# Fourth-order accuracy of the explicit conduction scheme at Fourier number 1/6

## 1. Premises and conventions

**Problem.** A plate occupies $0\le x\le L$. Its temperature $T(x,t)$ obeys

$$T_t=a\,T_{xx},\qquad a=\frac{\lambda}{C},\qquad T_x(0,t)=T_x(L,t)=0. \tag{1}$$

Subscripts $x,t$ denote partial derivatives, and $T_{4x}$, $T_{6x}$ denote the fourth and sixth derivatives in $x$. The premises are:

- the conductivity $\lambda$ and the heat capacity per volume $C$ are constants, so $a$ is uniform in space and time;
- there is no heat source for $t\ge 0$;
- heat flows along $x$ alone, and both faces are insulated;
- $T$ has continuous partial derivatives of all orders on the closed region $0\le x\le L$, $0\le t\le t_{\rm end}$.

For a wafer after a lamp pulse, $t=0$ is the instant at which the lamp is off. The hot front then cools by conduction into the thickness.

**Grid.** Nodes $x_j=j\,\Delta x$ with $j=0,\dots,N$ and $\Delta x=L/N$; times $t_n=n\,\Delta t$. The numerical value at node $j$ and time $t_n$ is $U_j^n$. The Fourier number is

$$\mathrm{Fo}=\frac{a\,\Delta t}{\Delta x^2}. \tag{2}$$

**Scheme.** Forward difference in time, central difference in space:

$$U_j^{n+1}=U_j^n+\mathrm{Fo}\left(U_{j+1}^n-2U_j^n+U_{j-1}^n\right). \tag{3}$$

At the faces the missing neighbours are mirror values, $U_{-1}^n=U_1^n$ and $U_{N+1}^n=U_{N-1}^n$. The start is $U_j^0=T(x_j,0)$.

**Truncation error.** Insert the exact solution into the difference equation, written in the form of (1):

$$\tau=\frac{T(x,t+\Delta t)-T(x,t)}{\Delta t}-a\,\frac{T(x+\Delta x,t)-2T(x,t)+T(x-\Delta x,t)}{\Delta x^2}. \tag{4}$$

**Meaning of order.** The grid is refined at fixed $\mathrm{Fo}$, so $\Delta t=\mathrm{Fo}\,\Delta x^2/a$ shrinks with $\Delta x^2$. The scheme has order $p$ if its error at a fixed time is $O(\Delta x^p)$ along this path.

**Claim.**

$$\tau=\frac{a\,\Delta x^2}{2}\left(\mathrm{Fo}-\frac16\right)T_{4x}+O(\Delta x^4),$$

and the choice $\mathrm{Fo}=1/6$ raises the order from two to four.

## 2. Time derivatives become space derivatives

Differentiate (1) in time and exchange the order of differentiation, which continuity of the mixed derivatives permits:

$$T_{tt}=a\,(T_{xx})_t=a\,(T_t)_{xx}=a^2\,T_{4x}. \tag{5}$$

Once more:

$$T_{ttt}=a^2\,(T_t)_{4x}=a^3\,T_{6x}. \tag{6}$$

Uniform $a$ is used here, since $a$ passes through the $x$-derivatives. The absence of a source is used too, since $T_t$ is replaced by $a\,T_{xx}$ with no further term.

## 3. Taylor expansion of the two differences

**Time.** Taylor's theorem with remainder gives, for some $t^*$ between $t$ and $t+\Delta t$,

$$\frac{T(x,t+\Delta t)-T}{\Delta t}=T_t+\frac{\Delta t}{2}T_{tt}+\frac{\Delta t^2}{6}T_{ttt}(x,t^*).$$

With (5), (6) and $a\,\Delta t=\mathrm{Fo}\,\Delta x^2$ this is

$$\frac{T(x,t+\Delta t)-T}{\Delta t}=T_t+\frac{a\,\Delta x^2\,\mathrm{Fo}}{2}T_{4x}+\frac{a\,\Delta x^4\,\mathrm{Fo}^2}{6}T_{6x}(x,t^*). \tag{7}$$

**Space.** Expand $T(x\pm\Delta x,t)$ to sixth order and add. The odd powers cancel, the even ones double:

$$\frac{T(x+\Delta x)-2T+T(x-\Delta x)}{\Delta x^2}=T_{xx}+\frac{\Delta x^2}{12}T_{4x}+\frac{\Delta x^4}{720}\left[T_{6x}(x^+)+T_{6x}(x^-)\right]. \tag{8}$$

Here $x^\pm$ lies between $x$ and $x\pm\Delta x$, and all terms are taken at time $t$.

## 4. The truncation error

Subtract $a$ times (8) from (7). The terms $T_t-a\,T_{xx}$ vanish by (1). The fourth derivatives combine:

$$\frac{a\,\Delta x^2\,\mathrm{Fo}}{2}-\frac{a\,\Delta x^2}{12}=\frac{a\,\Delta x^2}{2}\left(\mathrm{Fo}-\frac16\right).$$

Hence

$$\tau=\frac{a\,\Delta x^2}{2}\left(\mathrm{Fo}-\frac16\right)T_{4x}+r,\qquad |r|\le a\,\Delta x^4\left(\frac{\mathrm{Fo}^2}{6}+\frac1{360}\right)M_6, \tag{9}$$

where $M_6$ is the maximum of $|T_{6x}|$ over the closed region.

**The next coefficient.** Carrying both expansions one order further moves the remainders to $O(\Delta x^6)$ and leaves $T_{6x}$ at the point $(x,t)$ itself:

$$r=a\,\Delta x^4\left(\frac{\mathrm{Fo}^2}{6}-\frac1{360}\right)T_{6x}+O(\Delta x^6). \tag{10}$$

**The choice $\mathrm{Fo}=1/6$.** The first term of (9) vanishes at every point and for every solution that meets the premises. In (10),

$$\frac{1}{216}-\frac{1}{360}=\frac{5-3}{1080}=\frac1{540},$$

so

$$\tau=\frac{a\,\Delta x^4}{540}\,T_{6x}+O(\Delta x^6)\qquad(\mathrm{Fo}=1/6). \tag{11}$$

The time error and the space error are each of size $\Delta x^2$. They are multiples of the same derivative $T_{4x}$, with opposite signs, and at $\mathrm{Fo}=1/6$ they cancel.

The scheme itself becomes

$$U_j^{n+1}=\frac{U_{j-1}^n+4U_j^n+U_{j+1}^n}{6}. \tag{12}$$

## 5. The faces keep the order

Equation (4) at $x=0$ needs $T(-\Delta x,t)$. Define $T$ outside the plate by even reflection, $T(-x,t)=T(x,t)$. Two points have to be shown.

**The reflected function is smooth enough.** The even derivatives match at $x=0$ by symmetry. The odd ones match if they vanish there. The first vanishes by (1). Since $T_x(0,t)=0$ at all times, its time derivative vanishes as well:

$$0=T_{xt}(0,t)=a\,T_{xxx}(0,t).$$

The same step applied to $T_{xxx}$ gives $T_{5x}(0,t)=0$, and repetition covers all odd orders.

**The reflected function obeys (1).** $T_t$ and $T_{xx}$ are both even in $x$, so equality for $x>0$ carries over to $x<0$.

The expansions of section 3 therefore hold at $x=0$ with $T(-\Delta x,t)=T(\Delta x,t)$, which is the mirror rule of the scheme. Reflection about $x=L$ gives the same result there. Equations (9) to (11) hold at all nodes $j=0,\dots,N$, and the reflection leaves $M_6$ unchanged.

## 6. From truncation error to temperature error

Let $e_j^n=U_j^n-T(x_j,t_n)$. Solve (4) for the exact temperature at the new time:

$$T_j^{n+1}=(1-2\mathrm{Fo})T_j^n+\mathrm{Fo}\,(T_{j+1}^n+T_{j-1}^n)+\Delta t\,\tau_j^n.$$

Subtract this from (3):

$$e_j^{n+1}=(1-2\mathrm{Fo})\,e_j^n+\mathrm{Fo}\,(e_{j+1}^n+e_{j-1}^n)-\Delta t\,\tau_j^n. \tag{13}$$

For $0<\mathrm{Fo}\le 1/2$ the three weights are non-negative and their sum is 1. With $E^n=\max_j|e_j^n|$ and $\tau_{\max}$ the largest $|\tau_j^n|$,

$$E^{n+1}\le E^n+\Delta t\,\tau_{\max},\qquad E^0=0\quad\Rightarrow\quad E^n\le t_n\,\tau_{\max}. \tag{14}$$

At $\mathrm{Fo}=1/6$ the bound in (9) has the coefficient $\frac1{216}+\frac1{360}=\frac1{135}$, so

$$\boxed{E^n\le\frac{a\,t_n\,\Delta x^4}{135}\,M_6\qquad(\mathrm{Fo}=1/6)} \tag{15}$$

The temperature error is thus $O(\Delta x^4)$. Since $\Delta t=\Delta x^2/(6a)$, it is equally $O(\Delta t^2)$ along the refinement path.

## 7. The orders are two and four, not higher

Bound (14) limits the error from above. A single cosine mode shows that the orders are attained. Take $T=e^{-ak^2t}\cos kx$ with $k=m\pi/L$ and $m$ a positive integer; it satisfies (1).

**Amplification factor.** Put $\theta=k\,\Delta x$. From $\cos(kx+\theta)+\cos(kx-\theta)=2\cos kx\cos\theta$, one step of (3) multiplies $\cos kx_j$ by

$$G=1-2\mathrm{Fo}\,(1-\cos\theta)=1-4\mathrm{Fo}\sin^2\frac{\theta}{2}. \tag{16}$$

The mirror rule is satisfied, because $\cos kx$ is even about both faces. After $n$ steps the numerical amplitude is $G^n$, and the exact one is $e^{-ak^2t}$.

**Logarithm.** Let $y=1-G$. Then

$$y=\mathrm{Fo}\left(\theta^2-\frac{\theta^4}{12}+\frac{\theta^6}{360}\right)+O(\theta^8),\qquad y^2=\mathrm{Fo}^2\left(\theta^4-\frac{\theta^6}{6}\right)+O(\theta^8),\qquad y^3=\mathrm{Fo}^3\theta^6+O(\theta^8).$$

For $\theta$ small enough that $0<y<1$, $\ln G=-y-y^2/2-y^3/3-\dots$, which gives

$$\ln G=-\mathrm{Fo}\,\theta^2-\frac{\mathrm{Fo}}{2}\left(\mathrm{Fo}-\frac16\right)\theta^4+\left(-\frac{\mathrm{Fo}}{360}+\frac{\mathrm{Fo}^2}{12}-\frac{\mathrm{Fo}^3}{3}\right)\theta^6+O(\theta^8). \tag{17}$$

**Fixed time.** Refine so that $t$ remains a whole number of steps, $n=at/(\mathrm{Fo}\,\Delta x^2)$. Multiply (17) by $n$:

$$n\ln G=-ak^2t-\frac{a\,t\,k^4\Delta x^2}{2}\left(\mathrm{Fo}-\frac16\right)+O(\Delta x^4). \tag{18}$$

For $\mathrm{Fo}\ne1/6$ the second term is non-zero, so the error of the mode is of order two and no higher. For small $\Delta x$ its sign follows from (18):

- $\mathrm{Fo}>1/6$: the numerical mode decays too fast;
- $\mathrm{Fo}<1/6$: the numerical mode decays too slowly.

At $\mathrm{Fo}=1/6$ the bracket before $\theta^6$ in (17), divided by $\mathrm{Fo}$, is

$$-\frac1{360}+\frac1{72}-\frac1{108}=\frac{-3+15-10}{1080}=\frac1{540}.$$

Therefore

$$G^n-e^{-ak^2t}=\frac{a\,t\,k^6\Delta x^4}{540}\,e^{-ak^2t}+O(\Delta x^6)\qquad(\mathrm{Fo}=1/6). \tag{19}$$

The coefficient is non-zero for $t>0$, so the order is four and no higher. It agrees with (11): for this mode $T_{6x}=-k^6T$, and by (13) the error is fed by $-\tau$, which has the sign of $T$.

## 8. Two consequences

**Work.** The number of node updates up to time $t$ is $(N+1)\,n$, which grows as $\Delta x^{-3}$ at fixed $\mathrm{Fo}$. With a leading error proportional to $\Delta x^p$, the work grows as (error)$^{-3/p}$. To leading order, an error smaller by a factor 16 costs

- a factor 8 in work at $\mathrm{Fo}=1/6$, where $\Delta x$ is halved;
- a factor 64 at any other fixed $\mathrm{Fo}\le1/2$, where $\Delta x$ is quartered.

**A source spoils the cancellation.** Let $T_t=a\,T_{xx}+w(x,t)$ with smooth $w$, and add $\Delta t\,w_j^n$ to the right side of (3). Then (5) is replaced by

$$T_{tt}=a\,(a\,T_{xx}+w)_{xx}+w_t=a^2T_{4x}+a\,w_{xx}+w_t.$$

At interior nodes the first part cancels at $\mathrm{Fo}=1/6$ as before, and the rest enters $\tau$ with the factor $\Delta t/2=\Delta x^2/(12a)$:

$$\tau=\frac{\Delta x^2}{12}\left(w_{xx}+\frac{w_t}{a}\right)+O(\Delta x^4). \tag{20}$$

At interior nodes where the bracket is non-zero, the truncation error is again of second order. This is why the clock in the wafer problem starts when the lamp is off.

## 9. Illustration: a silicon wafer after a lamp pulse

**Data.** The wafer thickness is $L=$ 0.775 mm. The conductivity of silicon is the compiled value 130 W/(m K) (Ioffe Institute, temperature not stated). The heat capacity per volume is an assumed parameter, $C=$ 1.7 × 10⁶ J/(m³ K). The diffusivity of this model wafer is $a=\lambda/C=$ 76.5 mm²/s.

**Initial state.** The pulse is assumed to leave the temperature rise

$$T(x,0)-T_b=\Delta T\cos^4\frac{\pi x}{2L}=\Delta T\left[\frac38+\frac12\cos\frac{\pi x}{L}+\frac18\cos\frac{2\pi x}{L}\right], \tag{21}$$

with a uniform base temperature $T_b$ and an assumed front rise $\Delta T=$ 100 K. The second form follows from $\cos^4(\phi/2)=(1+\cos\phi)^2/4$. It is a constant plus two modes of section 7, so all premises on smoothness and on the faces hold.

**Exact front temperature.** With $s=at/L^2$,

$$\frac{T(0,t)-T_b}{\Delta T}=\frac38+\frac12e^{-\pi^2s}+\frac18e^{-4\pi^2s}. \tag{22}$$

At $s=$ 0.1, that is $t=$ 0.785 ms, the front rise has dropped to 56.4 K.

**Numerical front temperature.** The scheme is linear and keeps a constant unchanged, so by (16)

$$\frac{U_0^n-T_b}{\Delta T}=\frac38+\frac12\left(1-4\mathrm{Fo}\sin^2\frac{\pi}{2N}\right)^n+\frac18\left(1-4\mathrm{Fo}\sin^2\frac{\pi}{N}\right)^n,\qquad n=\frac{sN^2}{\mathrm{Fo}}. \tag{23}$$

For $N=$ 10 the node spacing is 0.0775 mm, and $\mathrm{Fo}=1/6$ fixes the time step at 0.0131 ms.

**Errors.** The table lists the front error $U_0^n-T(0,t)$ at the same time $t$ for two grids. The observed order is the base-2 logarithm of the ratio of the two errors.

| Fo | steps, $N=$ 10 | error (K), $N=$ 10 | steps, $N=$ 20 | error (K), $N=$ 20 | observed order |
|---|---|---|---|---|---|
| 1/12 | 120 | 0.0926 | 480 | 0.0229 | 2.02 |
| 1/6 | 60 | 6.20 × 10⁻⁴ | 240 | 3.81 × 10⁻⁵ | 4.02 |
| 1/2 | 20 | −0.369 | 80 | −0.0915 | 2.01 |

**Check against the theory.** Summing (19) over the two modes of (21) gives the leading front error at $\mathrm{Fo}=1/6$:

$$\frac{\Delta T\,s\,\pi^6}{540\,N^4}\left[\frac12e^{-\pi^2s}+8\,e^{-4\pi^2s}\right]. \tag{24}$$

For $N=$ 20 this is 3.79 × 10⁻⁵ K, within one percent of the table entry. For bound (15), the largest $|T_{6x}|$ occurs at $x=0$, $t=0$, where both modes contribute with the same sign and full amplitude: $M_6=\frac{17}{2}\Delta T\,(\pi/L)^6$. For $N=$ 10 the bound is 0.0605 K, and the error in the table lies below it.

Equations (18) and (19), which give order two for $\mathrm{Fo}\ne1/6$ and order four at $\mathrm{Fo}=1/6$, are illustrated by the size of the front error from (22) and (23), plotted against $N$ as a continuous variable at fixed $s=$ 0.1 and $\Delta T=$ 100 K. On the logarithmic axes the curve for $\mathrm{Fo}=1/6$ lies below the other two and falls about twice as steeply.

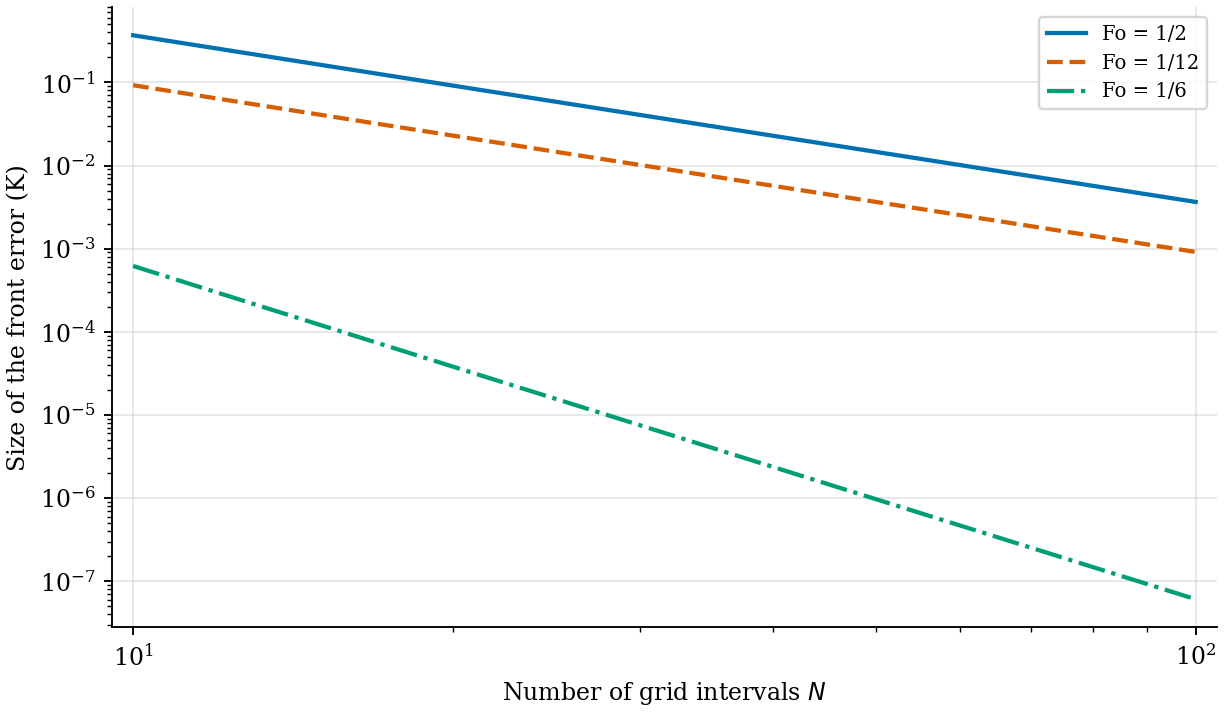

**Reading the table.**

- On either grid, halving the time step from $\mathrm{Fo}=1/6$ to $1/12$ doubles the number of steps and makes the front error larger, because the time error no longer cancels the space error.
- The signs agree with section 7: the front is too warm at $\mathrm{Fo}=1/12$ and too cold at $\mathrm{Fo}=1/2$.
- Equations (22) and (23) contain $s$, $N$, $\mathrm{Fo}$ and $\Delta T$, but not $a$. At fixed $s$ the assumed heat capacity therefore sets the times in milliseconds and leaves the errors in the table unchanged.